# Logarithmic longitudinal branch and zigzag instability of a chain of Be⁺ ions

## Question

I have a straight chain of singly charged Be⁺ ions, each of mass 9.012 amu, at equal spacing $a$ = 5 × 10⁻⁶ m. A harmonic potential holds every ion on the axis, with the same angular frequency $\omega_t$ in both transverse directions. I take an assumed value $\omega_t/2\pi$ = 4.5 × 10⁶ Hz.

With $\omega_0^2=q^2/(4\pi\varepsilon_0Ma^3)$, I want to understand these statements:

- The longitudinal modes obey $\omega_L^2=4\omega_0^2\sum_{p\ge1}(1-\cos pka)/p^3$, which tends to $2\omega_0^2(ka)^2\left(\tfrac32-\ln ka\right)$ at small $k$.
- The transverse modes obey $\omega_T^2=\omega_t^2-2\omega_0^2\sum_{p\ge1}(1-\cos pka)/p^3$, and they soften first at $k=\pi/a$, when $\omega_t^2=\tfrac72\zeta(3)\,\omega_0^2$.

Where do the logarithm and the $\zeta(3)$ come from? Can the result be reached in two ways, so that one checks the other?

## Answer

Yes. The first route adds up the springs between pairs of ions. The second adds no pair springs: it works with the Fourier components of the field and with Laplace's equation.

**Conventions.** The chain lies along $z$ and is infinite, and ion $n$ rests at $z=na$. The forces on it from the two sides cancel in pairs. Displacements are $u_n=u\,e^{i(n\theta-\omega t)}$ with $\theta=ka$. Since $k$ and $-k$ have the same frequency, $0<\theta\le\pi$ suffices. I write

$$S(\theta)=\sum_{p=1}^{\infty}\frac{1-\cos p\theta}{p^3}.$$

### Route 1: springs between pairs

**Force constants.** Two ions at distance $d=pa$ have the energy $q^2/(4\pi\varepsilon_0 R)$. If their relative displacement is $x$ along the axis and $y$ across it, then $R=\sqrt{(d+x)^2+y^2}$. At $x=y=0$,

$$\frac{\partial^2}{\partial x^2}\frac1R=\frac{2}{d^3},\qquad \frac{\partial^2}{\partial y^2}\frac1R=-\frac1{d^3},\qquad \frac{\partial^2}{\partial x\,\partial y}\frac1R=0 .$$

The longitudinal spring constant is therefore $2M\omega_0^2/p^3$ and the transverse one is $-M\omega_0^2/p^3$. The negative sign means that the repulsion drives a sideways displacement further. The vanishing mixed derivative separates the two kinds of motion.

**Equations of motion.** Longitudinally,

$$\ddot u_n=-\sum_{p\ge1}\frac{2\omega_0^2}{p^3}\,(2u_n-u_{n+p}-u_{n-p}).$$

For the wave, the bracket equals $2(1-\cos p\theta)\,u_n$. Hence

$$\omega_L^2=4\omega_0^2S(\theta).$$

In a transverse direction the factor $2\omega_0^2$ becomes $-\omega_0^2$, and the confinement adds $-\omega_t^2u_n$ on the right. Hence

$$\omega_T^2=\omega_t^2-2\omega_0^2S(\theta).$$

**Small $k$.** Expanding each cosine to second order would give $\tfrac12\theta^2\sum_p1/p$, which diverges, so the sum has to be treated as a whole. Write it as

$$S(\theta)=\theta^2\Big[\theta\sum_{p\ge1}g(p\theta)\Big],\qquad g(x)=\frac{1-\cos x}{x^3}.$$

Near zero $g$ behaves as $1/(2x)$. Split off a function with the same singularity and a known sum:

$$g(x)=\frac{e^{-x}}{2x}+w(x).$$

The first part gives

$$\theta\sum_{p\ge1}\frac{e^{-p\theta}}{2p\theta}=-\tfrac12\ln(1-e^{-\theta})=-\tfrac12\ln\theta+O(\theta).$$

The remainder $w$ is continuous down to $x=0$ and has finite total variation. Its Riemann sum therefore differs from $\int_0^\infty w\,dx$ by at most $\theta$ times that variation. To find the integral, start it at $\delta$ and integrate by parts twice:

$$\int_\delta^\infty\frac{1-\cos x}{x^3}dx=\frac{1-\cos\delta}{2\delta^2}+\frac{\sin\delta}{2\delta}+\frac12\int_\delta^\infty\frac{\cos x}{x}dx .$$

The first two terms tend to $\tfrac14+\tfrac12$. As $\delta\to0$, both $\int_\delta^\infty\cos x\,dx/x$ and $\int_\delta^\infty e^{-x}dx/x$ equal $-\gamma-\ln\delta+o(1)$, where $\gamma$ is Euler's constant. They cancel in $w$, which leaves $\int_0^\infty w\,dx=\tfrac34$. Thus

$$S(\theta)=\frac{\theta^2}{2}\left(\frac32-\ln\theta\right)+O(\theta^3),$$

$$\omega_L^2\simeq2\omega_0^2(ka)^2\left(\frac32-\ln ka\right).$$

The phase velocity $\omega_L/k$ grows without bound as $k\to0$, so the chain has no finite speed of sound.

**Which transverse mode softens first.** Insert $1/p^3=\tfrac12\int_0^\infty s^2e^{-ps}ds$ and sum the geometric series:

$$S(\theta)=\frac14\int_0^\infty s^2\left[\coth\frac s2-\frac{\sinh s}{\cosh s-\cos\theta}\right]ds .$$

As $\theta$ goes from $0$ to $\pi$, $\cos\theta$ falls, the subtracted fraction falls, and $S$ rises. Its largest value lies at $\theta=\pi$. There the even $p$ drop out:

$$S(\pi)=2\sum_{p\ \mathrm{odd}}\frac1{p^3}=2\left(1-\frac18\right)\zeta(3)=\frac74\zeta(3).$$

As $\omega_t$ is lowered, $\omega_T^2$ first reaches zero at $k=\pi/a$, when

$$\omega_t^2=\frac{7\zeta(3)}{2}\,\omega_0^2 .$$

The soft mode has $u_n\propto(-1)^n$, which is a zigzag. For smaller $\omega_t$ its $\omega_T^2$ is negative, and a small zigzag displacement can grow exponentially.

### Route 2: Fourier components of the field

**Curvature of the potential.** Measure coordinates in units of $a$ and let $\Phi_n(\mathbf r)=1/|\mathbf r-n\hat{\mathbf z}|$. To first order, the force on ion 0 along direction $\alpha$ depends on $u_0-u_n$ and on the curvature $\partial_\alpha^2\Phi_n(0)$. For the wave, the Coulomb part of $\omega^2$ is $\omega_0^2T_\alpha$ with

$$T_\alpha(\theta)=\sum_{n\ne0}(1-e^{in\theta})\,\partial_\alpha^2\Phi_n(0).$$

Each $\Phi_n$ with $n\ne0$ obeys Laplace's equation at the origin, so $T_x+T_y+T_z=0$. Rotation about the axis gives $T_x=T_y$. Hence $T_x=-\tfrac12T_z$, and

$$\omega_L^2=\omega_0^2T_z,\qquad \omega_T^2=\omega_t^2-\tfrac12\omega_L^2 .$$

One function now settles both branches.

**Step off the axis.** Evaluate the curvature at a small distance $r$ from the axis, in the plane $z=0$. It is $g_r(n)$, where

$$g_r(z)=\frac{d^2}{dz^2}\frac1{\sqrt{r^2+z^2}}=\frac{2z^2-r^2}{(r^2+z^2)^{5/2}} .$$

For $n\neq0$ its size is at most $2/|n|^3$, so the limit $r\to0$ may be taken after the sum. The term $n=0$ may be included, because its weight $1-e^{i0}$ is zero. The Fourier transform of $1/\sqrt{r^2+z^2}$ is $2K_0(r|x|)$, with $K_\nu$ the modified Bessel function. That of $g_r$ is then $-2x^2K_0(r|x|)$. Poisson's summation formula gives

$$T_z=2\sigma(\theta),\qquad \sigma(\theta)=\lim_{r\to0}\,[F_r(\theta)-F_r(0)],$$

$$F_r(\theta)=\sum_{j=-\infty}^{\infty}f_r(\theta+2\pi j),\qquad f_r(x)=x^2K_0(r|x|).$$

**Differentiate three times.** For $x>0$ and $y=rx$, the Bessel recurrences give

$$f_r'''(x)=-\frac2x\,h(y),\qquad h(y)=yK_1(y)-\tfrac52y^2K_0(y)+\tfrac12y^3K_1(y),$$

and $f_r'''$ is odd in $x$. Here $h(0)=1$, while $h$ and $yh'$ are bounded. Pair the terms $j$ and $-j$. For $0<\theta\le\pi$ the mean value theorem bounds each pair by a constant times $1/j^2$, whatever $r$ is. The limit can be taken term by term, and the partial-fraction series of the cotangent yields

$$F_r'''(\theta)\to-\frac2\theta-\sum_{j\ge1}\left[\frac2{\theta+2\pi j}+\frac2{\theta-2\pi j}\right]=-\cot\frac\theta2 .$$

**Integrate back.** The same bounds give $|F_r'''|\le C(1+1/\theta)$ with a constant $C$ independent of $r$. Integration from $\theta$ to $\pi$ gives

$$F_r''(\theta)-F_r''(\pi)\to-2\ln\sin\frac\theta2 .$$

The constant follows from symmetry. $F_r$ is even about both $0$ and $\pi$, and its first derivative is continuous, so $F_r'(0)=F_r'(\pi)=0$ and $\int_0^\pi F_r''\,d\theta=0$. Since $\int_0^\pi\ln\sin(t/2)\,dt=-\pi\ln2$,

$$F_r''(\theta)\to-2\ln\left(2\sin\frac\theta2\right).$$

The bound on $F_r''$ is logarithmic and thus integrable. With $\sigma(0)=\sigma'(0)=0$, two more integrations give

$$\sigma(\theta)=-2\int_0^\theta(\theta-t)\ln\left(2\sin\frac t2\right)dt,\qquad \omega_L^2=2\omega_0^2\,\sigma(\theta).$$

**Recover the sum.** The Fourier series $-\ln(2\sin\frac t2)=\sum_{p\ge1}\cos(pt)/p$, integrated twice, gives $\sigma=2\sum_{p\ge1}(1-\cos p\theta)/p^3$. So $\omega_L^2=4\omega_0^2S$, and the relation between the branches gives $\omega_T^2=\omega_t^2-2\omega_0^2S$.

**Small $k$.** Here $\ln(2\sin\frac t2)=\ln t+O(t^2)$, and

$$-2\int_0^\theta(\theta-t)\ln t\,dt=\theta^2\left(\frac32-\ln\theta\right).$$

This reproduces $\omega_L^2\simeq2\omega_0^2(ka)^2(\tfrac32-\ln ka)$.

**Zigzag.** The slope is $\sigma'(\theta)=-2\int_0^\theta\ln(2\sin\frac t2)\,dt$. Its integrand makes it rise until $\theta=\pi/3$ and fall afterwards. As $\sigma'(0)=\sigma'(\pi)=0$, the slope is positive in between, and $\sigma$ is largest at $\pi$. With $v=\pi-t$,

$$\sigma(\pi)=-2\int_0^\pi v\,\ln\left(2\cos\frac v2\right)dv .$$

Use $\ln(2\cos\frac v2)=\sum_{p\ge1}(-1)^{p+1}\cos(pv)/p$ and $\int_0^\pi v\cos pv\,dv=[(-1)^p-1]/p^2$. The odd $p$ survive, and

$$\sigma(\pi)=4\sum_{p\ \mathrm{odd}}\frac1{p^3}=\frac72\zeta(3).$$

Since $\omega_T^2=\omega_t^2-\omega_0^2\sigma$, the chain loses stability at $\omega_t^2=\tfrac72\zeta(3)\,\omega_0^2$, as in Route 1.

How do the two branches run between the logarithmic limit at small $k$ and the zigzag at $k=\pi/a$? The plot shows their squared frequencies in units of $\omega_0^2$ for Be⁺ ions at the fixed spacing $a$ = 5 × 10⁻⁶ m, with the transverse branch drawn for the assumed $\omega_t/2\pi$ = 4.5 × 10⁶ Hz and for the critical confinement. The logarithmic form follows the full longitudinal branch at small $k$ and falls below it towards $k=\pi/a$, where the transverse branch reaches zero at the critical confinement but stays positive at the assumed one.

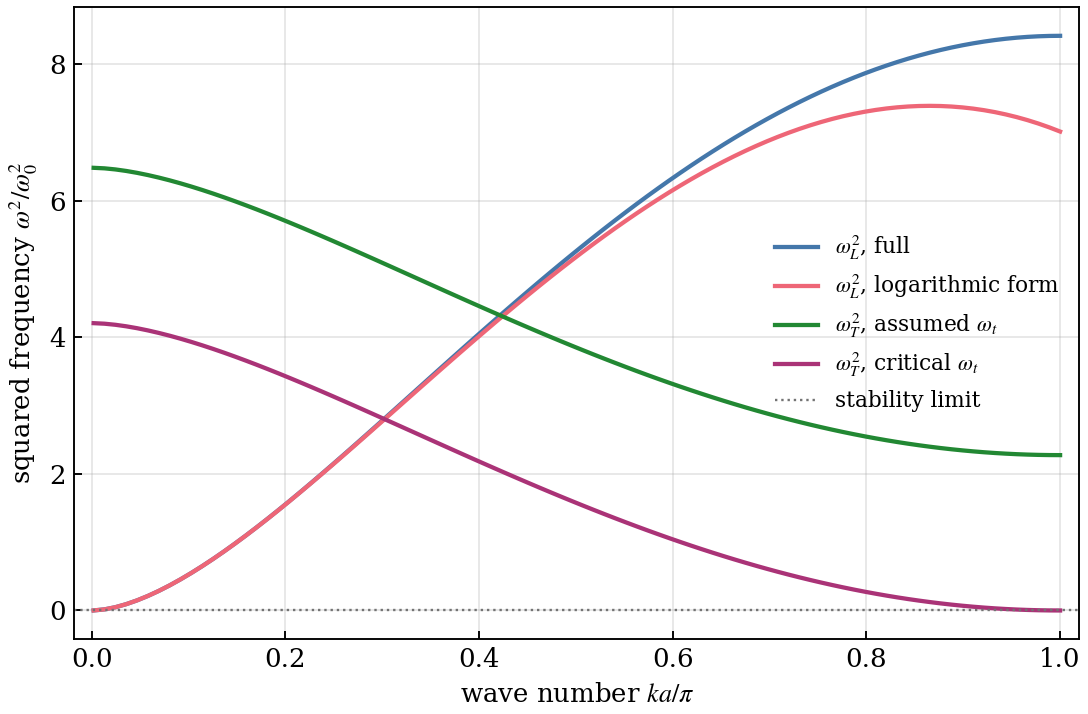

### Numbers for your chain

These values belong to the infinite model chain with your spacing and your assumed confinement.

| Quantity | Value |
|---|---|
| $\omega_0/2\pi$ | 1.77 × 10⁶ Hz |
| Critical $\omega_t/2\pi$ at your spacing | 3.63 × 10⁶ Hz |
| Zigzag mode frequency $\omega_T(\pi/a)/2\pi$ | 2.67 × 10⁶ Hz |
| Critical spacing at your $\omega_t$ | 4.33 × 10⁻⁶ m |

Your $\omega_t$ lies above the critical value, so the straight chain is stable. At fixed $\omega_t$ the threshold fixes $a^3$:

$$a_c^3=\frac{7\zeta(3)}{2}\,\frac{q^2}{4\pi\varepsilon_0M\omega_t^2}.$$

Compressing the chain below $a_c$ makes it unstable.

For a longitudinal wave of wavelength 50 spacings, the full expression gives $\omega_L/2\pi$ = 5.94 × 10⁵ Hz. The logarithmic form gives 5.94 × 10⁵ Hz, a relative difference of 1.5 × 10⁻⁵.

### What each route assumes

**Both routes** take an infinite chain of equally spaced classical point charges with undamped motion. The Coulomb force is instantaneous, and displacements are small enough for linear forces. The transverse confinement is static, harmonic and equal for all ions, and no axial trap force varies along the chain.

**Route 1** needs the second derivatives of the pair energy and the convergence of $\sum1/p^3$. Its step from springs to a cosine sum works for any pair force constants that depend on separation and have an absolutely convergent sum. The Coulomb law enters through the values $2/p^3$ and $-1/p^3$.

**Route 2** needs the Coulomb law from the start. Laplace's equation ties the transverse branch to the longitudinal one, and the transform of $1/r$ supplies $K_0$. It also needs strict periodicity, for Poisson's formula, and the bounds that allow $r\to0$ inside the sums. In return, it gives the dispersion as a single integral over a logarithm.